\noindent\textbf{Student.} The Hartree--Fock $\pi$ orbitals of benzene extend over the whole ring. How can a single Kekul\'e structure have an energy, if none of these orbitals belongs to one double bond?

\medskip\noindent\textbf{Lecturer.} We build a determinant whose orbitals are confined to chosen bonds, and we minimise its energy under that constraint. There are three premises.

First, the nuclei are fixed at a geometry $R$, and the Hamiltonian is spin-free. It consists of a one-electron operator $\hat h$ for each electron, the Coulomb repulsion between the electrons, and a term $V(R)$ that does not act on them.

Second, we work in a finite basis of linearly independent functions $\chi_\mu$, so that the overlap matrix $S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle$ is positive definite. The basis is divided into disjoint blocks. Functions in different blocks may overlap.

Third, $2n$ electrons occupy $n$ spatial orbitals in pairs. Each orbital $\phi_i$ is assigned once and for all to a block $A(i)$, the orbitals within a block are linearly independent, and
\begin{equation}
\phi_i=\sum_\mu \chi_\mu C_{\mu i},\qquad C_{\mu i}=0\quad\text{for }\mu\notin A(i).
\label{eq:block}
\end{equation}
The Slater determinant of these doubly occupied orbitals is the block-localised wavefunction, or BLW. For a Kekul\'e structure, each double bond supplies one block that holds one $\pi$ orbital.

\medskip\noindent\textbf{Student.} Then orbitals in different blocks overlap. The Slater--Condon rules require orthonormal orbitals, so you cannot use the Hartree--Fock energy formula.

\medskip\noindent\textbf{Lecturer.} I can, after one transformation. The overlap matrix of the occupied orbitals is
\begin{equation}
M=C^\dagger SC,\qquad M_{ij}=\langle\phi_i|\phi_j\rangle .
\label{eq:M}
\end{equation}
The columns of $C$ are independent within each block, and different blocks use different rows, so all $n$ columns are independent. For any vector $v\neq0$ we then have $v^\dagger Mv=(Cv)^\dagger S(Cv)>0$. Hence $M$ is positive definite, and the orbitals $\phi'_i$ with coefficients $C'=CM^{-1/2}$ exist and are orthonormal.

A determinant is linear and antisymmetric in its orbitals. Replacing $C$ by $CT$, with $T$ any invertible matrix, therefore multiplies the wavefunction by $\det T$ for each spin. A constant factor cancels from the energy expectation value, so the $\phi'_i$ describe the same state as the $\phi_i$.

\medskip\noindent\textbf{Student.} But $M^{-1/2}$ mixes the blocks. You have destroyed the localisation that you wanted.

\medskip\noindent\textbf{Lecturer.} The constraint says that the occupied space possesses a basis of the form \eqref{eq:block}, and choosing another basis does not change that space. We evaluate the energy with $C'$ and then express it through $C$, in which the constraint is simple. The projector on the occupied space is
\begin{equation}
\hat\rho=\sum_i|\phi'_i\rangle\langle\phi'_i|
=\sum_{\mu\nu}|\chi_\mu\rangle D_{\mu\nu}\langle\chi_\nu| ,
\qquad
D=C'C'^\dagger=C\,(C^\dagger SC)^{-1}C^\dagger .
\label{eq:D}
\end{equation}
In this convention $\hat\rho$ is the density matrix of one spin, and the total is $2\hat\rho$. Using \eqref{eq:M} you can check that $D^\dagger=D$, $DSD=D$ and $\mathrm{tr}(DS)=n$.

Now apply the Slater--Condon rules to the orthonormal orbitals. Write $(ab|cd)$ for the Coulomb integral between the distribution $a^*b$ of one electron and $c^*d$ of the other. Then
\begin{equation}
E=V+2\sum_i\langle\phi'_i|\hat h|\phi'_i\rangle
+\sum_{ij}\bigl[2(\phi'_i\phi'_i|\phi'_j\phi'_j)-(\phi'_i\phi'_j|\phi'_j\phi'_i)\bigr].
\label{eq:slater}
\end{equation}
When we expand the orbitals in the basis, each sum over an orbital index produces one factor $\sum_iC'_{\nu i}C'^*_{\mu i}=D_{\nu\mu}$. With $h_{\mu\nu}=\langle\chi_\mu|\hat h|\chi_\nu\rangle$, the result is
\begin{equation}
E[D]=V+2\,\mathrm{tr}(hD)+\mathrm{tr}\bigl(G[D]\,D\bigr),
\label{eq:E}
\end{equation}
where
\begin{equation}
G[D]_{\mu\nu}=\sum_{\lambda\tau}\bigl[2(\mu\nu|\lambda\tau)-(\mu\tau|\lambda\nu)\bigr]D_{\tau\lambda}.
\label{eq:G}
\end{equation}
This is the closed-shell Hartree--Fock functional. The overlap between the blocks enters it through the inverse matrix in \eqref{eq:D}.

\medskip\noindent\textbf{Student.} If the functional is the same, its minimum should be the Hartree--Fock solution again.

\medskip\noindent\textbf{Lecturer.} The allowed variations are different. Let us first find the response to an arbitrary change of $C$, and impose the constraint afterwards.

The symmetry $(ab|cd)=(cd|ab)$ in \eqref{eq:G} gives $\mathrm{tr}(G[X]\,Z)=\mathrm{tr}(G[Z]\,X)$ for any matrices $X$ and $Z$. The two first-order terms from the quadratic part of \eqref{eq:E} are therefore equal, and
\begin{equation}
\delta E=2\,\mathrm{tr}(F\,\delta D),\qquad F=h+G[D].
\label{eq:dE}
\end{equation}
Here $F$ is the Hermitian matrix of the Fock operator $\hat F$, built from the density of the BLW itself.

To write $\delta D$ compactly, define the dual orbitals
\begin{equation}
\tilde\phi_i=\sum_j\phi_j\,(M^{-1})_{ji},\qquad \tilde C=CM^{-1}.
\label{eq:dual}
\end{equation}
They lie in the occupied space and satisfy $\langle\phi_k|\tilde\phi_i\rangle=(MM^{-1})_{ki}=\delta_{ki}$. In terms of them, $D=\tilde CC^\dagger=C\tilde C^\dagger$.

Varying $MM^{-1}=1$ gives $\delta(M^{-1})=-M^{-1}\,\delta M\,M^{-1}$, with $\delta M=\delta C^\dagger SC+C^\dagger S\,\delta C$. The product rule applied to \eqref{eq:D} then yields
\begin{equation}
\begin{aligned}
\delta D&=\delta C\,\tilde C^\dagger+\tilde C\,\delta C^\dagger
-\tilde C\bigl(\delta C^\dagger SC+C^\dagger S\,\delta C\bigr)\tilde C^\dagger\\
&=(1-DS)\,\delta C\,\tilde C^\dagger+\tilde C\,\delta C^\dagger(1-SD).
\end{aligned}
\label{eq:dD}
\end{equation}
The two terms in the last line are adjoints of each other, so their contributions to \eqref{eq:dE} are complex conjugates. Cycling the factors under the trace, we obtain
\begin{equation}
\delta E=4\,\mathrm{Re}\sum_{\mu i}\delta C_{\mu i}^*\,g_{\mu i},
\qquad g=(1-SD)\,F\,\tilde C .
\label{eq:grad}
\end{equation}

Now impose the constraint. A coefficient with $\mu\notin A(i)$ is held at zero and contributes nothing. A coefficient with $\mu\in A(i)$ is free, and its real and imaginary parts can be varied separately, so both parts of $g_{\mu i}$ must vanish. By \eqref{eq:D}, $\langle\chi_\mu|\hat\rho\hat F|\tilde\phi_i\rangle=(SDF\tilde C)_{\mu i}$. The necessary and sufficient condition for stationarity is therefore
\begin{equation}
g_{\mu i}=\langle\chi_\mu|(1-\hat\rho)\,\hat F\,|\tilde\phi_i\rangle=0
\qquad\text{for all $i$ and all }\mu\in A(i).
\label{eq:stat}
\end{equation}
In words, the part of $\hat F\tilde\phi_i$ that lies outside the occupied space must be orthogonal to the basis functions of the block of $\phi_i$.

\medskip\noindent\textbf{Student.} You used no Lagrange multipliers. What keeps the orbitals normalised?

\medskip\noindent\textbf{Lecturer.} They need not be normalised, because $D$ is unchanged when $C$ is replaced by $CT$. The gradient reflects this invariance: $C^\dagger(1-SD)=C^\dagger-MM^{-1}C^\dagger=0$, so $C^\dagger g=0$ identically. For a block with $N_A$ functions and $n_A$ orbitals, \eqref{eq:stat} contains $N_An_A$ equations, and $n_A^2$ combinations of them hold automatically. That leaves $n_A(N_A-n_A)$, which is the number of coefficients needed to specify an $n_A$-dimensional subspace of the block.

\medskip\noindent\textbf{Student.} I still distrust the tilde. The duals span the same space as the orbitals, so why not put $\phi_i$ in place of $\tilde\phi_i$?

\medskip\noindent\textbf{Lecturer.} Removing the tilde amounts to multiplying $g$ by $M$ from the right:
\begin{equation}
\langle\chi_\mu|(1-\hat\rho)\hat F|\phi_i\rangle=\sum_j g_{\mu j}M_{ji}.
\label{eq:notilde}
\end{equation}
Take $\mu$ in the block of $\phi_i$. The terms with $\phi_j$ in that same block vanish by \eqref{eq:stat}. For $\phi_j$ in another block, stationarity puts no condition on $g_{\mu j}$, and $M_{ji}$ need not be zero. So your expression is not required to vanish.

Your replacement does work if the blocks are mutually orthogonal, since $M$ is then block diagonal. It also works if the whole basis is a single block. In that case $g=0$ gives $FC=SC\,M^{-1}C^\dagger FC$. Choosing orthonormal orbitals that make $C^\dagger FC$ a diagonal matrix $\varepsilon$, we recover the Roothaan equations $FC=SC\varepsilon$.

\medskip\noindent\textbf{Student.} Now you have two energies. Why should their difference have a definite sign?

\medskip\noindent\textbf{Lecturer.} Let $E_{\mathrm{HF}}(R)$ be the lowest value of \eqref{eq:E} over all closed-shell determinants in our basis. Let $E_{\mathrm{BLW}}(R)$ be the lowest value over those that obey \eqref{eq:block}. Both minima exist, because the subspaces of given dimension in a finite-dimensional space form a compact set, and the energy depends continuously on the occupied subspaces. Every block-localised determinant is among the candidates for $E_{\mathrm{HF}}$, and a minimum over a subset cannot lie below the minimum over the whole set. Hence
\begin{equation}
\Delta(R)=E_{\mathrm{BLW}}(R)-E_{\mathrm{HF}}(R)\ \geq\ 0 .
\label{eq:Delta}
\end{equation}
This defines the delocalisation energy, or resonance energy, for the chosen basis and blocks. A positive value means that delocalisation lowers the energy. The proof requires the same basis and Hamiltonian on both sides, and it requires the lowest closed-shell Hartree--Fock energy as the reference.

\medskip\noindent\textbf{Student.} The inequality would also be satisfied if $\Delta$ were zero. When does delocalisation gain anything?

\medskip\noindent\textbf{Lecturer.} Look at the elements of $g$ that \eqref{eq:stat} leaves free. Suppose that one of them is nonzero at the BLW minimum. Release the constraint and take $\delta C=-\epsilon g$ with small positive $\epsilon$. Equation \eqref{eq:grad} gives $\delta E=-4\epsilon\sum_{\mu i}|g_{\mu i}|^2<0$. An unconstrained determinant then lies below the BLW, and $\Delta$ is strictly positive.

\medskip\noindent\textbf{Student.} You have also kept the nuclei fixed. A Kekul\'e structure should be allowed to choose its own bond lengths.

\medskip\noindent\textbf{Lecturer.} That leads to two definitions. Suppose that, over one common set of geometries, $E_{\mathrm{HF}}$ is lowest at $R_0$ and $E_{\mathrm{BLW}}$ is lowest at $R_1$. The vertical and adiabatic resonance energies are
\begin{equation}
\Delta_{\mathrm v}=E_{\mathrm{BLW}}(R_0)-E_{\mathrm{HF}}(R_0),\qquad
\Delta_{\mathrm a}=E_{\mathrm{BLW}}(R_1)-E_{\mathrm{HF}}(R_0).
\label{eq:va}
\end{equation}
Subtracting, and using the definitions of $R_1$ and $R_0$ in turn, we find
\begin{equation}
\begin{aligned}
\Delta_{\mathrm v}-\Delta_{\mathrm a}&=E_{\mathrm{BLW}}(R_0)-E_{\mathrm{BLW}}(R_1)\geq0,\\
\Delta_{\mathrm a}-\Delta(R_1)&=E_{\mathrm{HF}}(R_1)-E_{\mathrm{HF}}(R_0)\geq0 .
\end{aligned}
\label{eq:relax}
\end{equation}
Together with \eqref{eq:Delta} at $R_1$, these give
\begin{equation}
\Delta_{\mathrm v}\ \geq\ \Delta_{\mathrm a}\ \geq\ \Delta(R_1)\ \geq\ 0 .
\label{eq:chain}
\end{equation}

\medskip\noindent\textbf{Student.} But $\Delta(R_1)$ also compares two states at a single geometry, and it lies on the other side of the adiabatic value.

\medskip\noindent\textbf{Lecturer.} Yes, and so the statement that the vertical value is at least the adiabatic one requires the vertical value to be taken at $R_0$, the minimum of the delocalised state. Notice also that \eqref{eq:Delta} and \eqref{eq:chain} remain true if the BLW is minimised over a smaller family, such as the determinants of a prescribed symmetry. That family is still a subset of the Hartree--Fock candidates.

\medskip\noindent\textbf{Student.} Then show me all this for benzene, and keep the overlap, so that the duals differ from the orbitals.

\medskip\noindent\textbf{Lecturer.} Take a H\"uckel model with overlap: six $\pi$ electrons and six real, normalised functions $\chi_1,\dots,\chi_6$, one on each carbon atom. The bonds 12, 34 and 56 have length $r_1$ and overlap $s_1$. The bonds 23, 45 and 61 have length $r_2$ and overlap $s_2$. All other overlaps between different functions are zero in the model, and so are the two-electron integrals, which makes $F=h$. With $B$ the off-diagonal part of $S$, we set
\begin{equation}
S=1+B,\qquad h=-\kappa B=\kappa(1-S),\qquad s_j=s_\sigma\,e^{-(r_j-r_\sigma)/\ell},
\label{eq:model}
\end{equation}
and we represent the nuclei and the $\sigma$ frame by
\begin{equation}
V=\tfrac32\,k\bigl[(r_1-r_\sigma)^2+(r_2-r_\sigma)^2\bigr].
\label{eq:V}
\end{equation}
The assumed parameters are $\kappa=10$~eV, $s_\sigma=0.2$, $r_\sigma=1.5$~\AA, $\ell=0.5$~\AA\ and $k=40$~eV/\AA$^2$. Both lengths are confined to an assumed range from 1.25 to 1.55~\AA, in which $s_1+s_2<1$ and $s_1>s_2/2$. The zero diagonal of $h$ fixes the energy origin: adding $\alpha S$ to $h$ would add $2\alpha\,\mathrm{tr}(SD)=6\alpha$ to every energy and leave the differences unchanged.

Start with the delocalised state. The threefold rotation symmetry reduces $B$ to three $2\times2$ matrices with zero diagonal and off-diagonal elements $s_1+s_2e^{\pm i\theta}$, where $\theta=0,\pm2\pi/3$. The eigenvalues of $B$ are thus $\pm x_a$, once each, and $\pm w$, twice each, with
\begin{equation}
x_a=s_1+s_2,\qquad w=\sqrt{s_1^2-s_1s_2+s_2^2}.
\label{eq:xw}
\end{equation}
Since $w<x_a<1$, the matrix $S$ is positive definite. An eigenvector of $B$ with eigenvalue $x$ solves $hc=\varepsilon Sc$ with $\varepsilon=-\kappa f(x)$, where
\begin{equation}
f(x)=\frac{x}{1+x},\qquad f'(x)=\frac1{(1+x)^2}>0 .
\label{eq:f}
\end{equation}
By the variational principle, the lowest determinant fills the three lowest levels, which are those with positive $x$:
\begin{equation}
E_{\mathrm{HF}}=V-2\kappa\bigl[f(x_a)+2f(w)\bigr].
\label{eq:EHF}
\end{equation}

For the Kekul\'e structure the blocks are $\{1,2\}$, $\{3,4\}$ and $\{5,6\}$. As a further premise, I require its determinant to have the threefold axis and the mirror planes of that structure. The mirror plane that bisects bond 12 must then turn $\phi_1$ into $\pm\phi_1$, and the rotation carries the same sign to the other blocks. So $\phi_i=(\chi_{2i-1}\pm\chi_{2i})/\sqrt2$, and $C^\dagger C=1$.

For the plus sign, $M$ has diagonal elements $1+s_1$, and all its off-diagonal elements are $s_2/2$. Its eigenvalue is $1+x_a$ for the vector $(1,1,1)$, and $1+x_e$ for the two vectors orthogonal to it, where $x_e=s_1-s_2/2$. From \eqref{eq:model}, $C^\dagger hC=\kappa(1-M)$, so $\mathrm{tr}(hD)=\kappa\,\mathrm{tr}(M^{-1}-1)$ and
\begin{equation}
E_{\mathrm{BLW}}=V-2\kappa\bigl[f(x_a)+2f(x_e)\bigr].
\label{eq:EBLW}
\end{equation}
The minus sign would reverse both $x_a$ and $x_e$. Both lie between 0 and 1, so that choice gives an energy above $V$, whereas \eqref{eq:EBLW} lies below $V$. The plus sign is the minimum of the symmetric family.

\medskip\noindent\textbf{Student.} You obtained those orbitals from symmetry and never used \eqref{eq:stat}. Are they stationary against changes that break the symmetry?

\medskip\noindent\textbf{Lecturer.} We can compute $g$ in full. Insert $F=\kappa(1-S)$ into \eqref{eq:grad}, and use $(1-SD)SC=0$ and $DC=CM^{-1}$, the latter because $C^\dagger C=1$. This gives
\begin{equation}
g=\kappa\,(C-SCM^{-1})M^{-1}=-\kappa\,YM^{-2},\qquad Y=SC-CM .
\label{eq:Y}
\end{equation}
The first column of $SC$ is $(1+s_1,\,1+s_1,\,s_2,\,0,\,0,\,s_2)/\sqrt2$. The first column of $CM$ has the same first two entries, followed by four entries $s_2/(2\sqrt2)$. Their difference is $s_2\,(0,0,1,-1,-1,1)/(2\sqrt2)$, and the other columns of $Y$ follow by shifting two sites around the ring. The three columns add to zero, so each row of $Y$ is orthogonal to $(1,1,1)$ and $YM^{-2}=Y/(1+x_e)^2$. Therefore
\begin{equation}
(g_{11},\dots,g_{61})=-\frac{\kappa s_2}{2\sqrt2\,(1+x_e)^2}\,(0,\,0,\,1,\,-1,\,-1,\,1).
\label{eq:gK}
\end{equation}
The two zeros are condition \eqref{eq:stat} for the first block, and the shifted columns give it for the other two. The determinant is stationary against every change allowed by \eqref{eq:block}. The four other entries are nonzero, so delocalisation must lower the energy. Indeed, subtracting \eqref{eq:EHF} from \eqref{eq:EBLW} gives
\begin{equation}
\Delta=4\kappa\bigl[f(w)-f(x_e)\bigr]>0,
\label{eq:DK}
\end{equation}
because $w^2=x_e^2+\tfrac34s_2^2$ and $f$ is increasing. For a regular hexagon, $s_1=s_2=s$, we have $w=s$ and $x_e=s/2$, so that
\begin{equation}
\Delta=\frac{4\kappa s}{(1+s)(2+s)} .
\label{eq:Dhex}
\end{equation}

\medskip\noindent\textbf{Student.} Without overlap, and with a resonance integral $\beta$, I would take $8\beta$ for the ring and $6\beta$ for three isolated double bonds, and find $2|\beta|$. Why is your answer different?

\medskip\noindent\textbf{Lecturer.} Here $\beta=-\kappa s$, and \eqref{eq:Dhex} tends to your $2|\beta|$ as $s\to0$ at fixed $\beta$. At finite overlap the levels follow $f(x)$ in place of $x$, and the Kekul\'e determinant is no longer three isolated bonds. Those would have the $\pi$ energy $-6\kappa f(s_1)$. Since $x_a+2x_e=3s_1$ and $f$ is strictly concave, $f(x_a)+2f(x_e)<3f(s_1)$. The overlapping filled bonds thus repel one another, and the inverse of $M$ accounts for this repulsion.

\medskip\noindent\textbf{Student.} Then the bonds between the blocks should stretch when the structure relaxes. Do they?

\medskip\noindent\textbf{Lecturer.} Differentiate \eqref{eq:EBLW}, using $ds_j/dr_j=-s_j/\ell$, and set both derivatives to zero:
\begin{equation}
\begin{aligned}
r_1&=r_\sigma-\frac{2\kappa s_1}{3k\ell}\bigl[f'(x_a)+2f'(x_e)\bigr],\\
r_2&=r_\sigma+\frac{2\kappa s_2}{3k\ell}\bigl[f'(x_e)-f'(x_a)\bigr].
\end{aligned}
\label{eq:r12}
\end{equation}
Both brackets are positive, since $f'$ is positive and decreasing and $x_e<x_a$. The double bonds become shorter than $r_\sigma$, and the single bonds become longer.

The energy \eqref{eq:EHF} is symmetric under exchange of $r_1$ and $r_2$. A regular hexagon of side $r_0$ is therefore stationary if the derivative along $r_1=r_2$ vanishes, which requires
\begin{equation}
r_0=r_\sigma-\frac{2\kappa s}{3k\ell}\bigl[f'(2s)+f'(s)\bigr].
\label{eq:r0}
\end{equation}

Solving \eqref{eq:r0} numerically gives $r_0=1.412$~\AA\ and $s=0.239$. Solving \eqref{eq:r12} gives $r_1=1.322$~\AA\ and $r_2=1.516$~\AA. Each solution has a positive definite Hessian on its own energy surface, and no point of a grid of spacing 0.02~\AA\ over the allowed range lies lower. We take them as $R_0$ and $R_1$. Equations \eqref{eq:EHF} and \eqref{eq:EBLW} then give these energies:

\begin{center}
\begin{tabular}{lccc}
\hline
Geometry & $E_{\mathrm{HF}}$ (eV) & $E_{\mathrm{BLW}}$ (eV) & $\Delta$ (eV)\\
\hline
$R_0$, regular & $-13.23$ & $-9.79$ & $3.44$\\
$R_1$, alternating & $-12.62$ & $-10.91$ & $1.71$\\
\hline
\end{tabular}
\end{center}

\medskip\noindent\textbf{Student.} So localising the electrons in the regular ring costs 3.44~eV, and letting the localised structure relax recovers 1.12~eV of that.

\medskip\noindent\textbf{Lecturer.} Yes, and the remainder is the adiabatic resonance energy. For this model of benzene, with its assumed parameters, the chain \eqref{eq:chain} reads
\begin{equation}
\Delta_{\mathrm v}=3.44\ \text{eV}\ >\
\Delta_{\mathrm a}=2.32\ \text{eV}\ >\
\Delta(R_1)=1.71\ \text{eV}\ >\ 0 .
\label{eq:result}
\end{equation}

Where do these three resonance energies lie on the two energy surfaces? The figure follows $E_{\mathrm{HF}}$ and $E_{\mathrm{BLW}}$, with the same assumed parameters, along the straight line in the $(r_1,r_2)$ plane through $R_0$, where $r_2-r_1=0$, and $R_1$, where $r_2-r_1=0.19$~\AA. The gap between the curves narrows from $\Delta_{\mathrm v}$ at the left pair of points to $\Delta(R_1)$ at the right pair, while $\Delta_{\mathrm a}$ is the distance between the horizontal lines through the two minima.

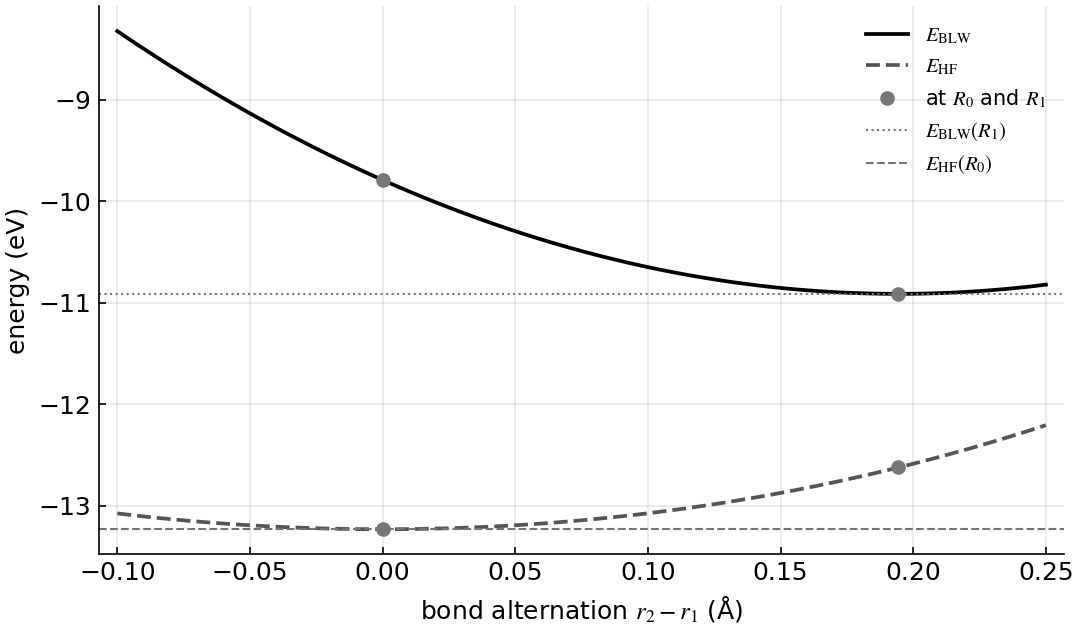

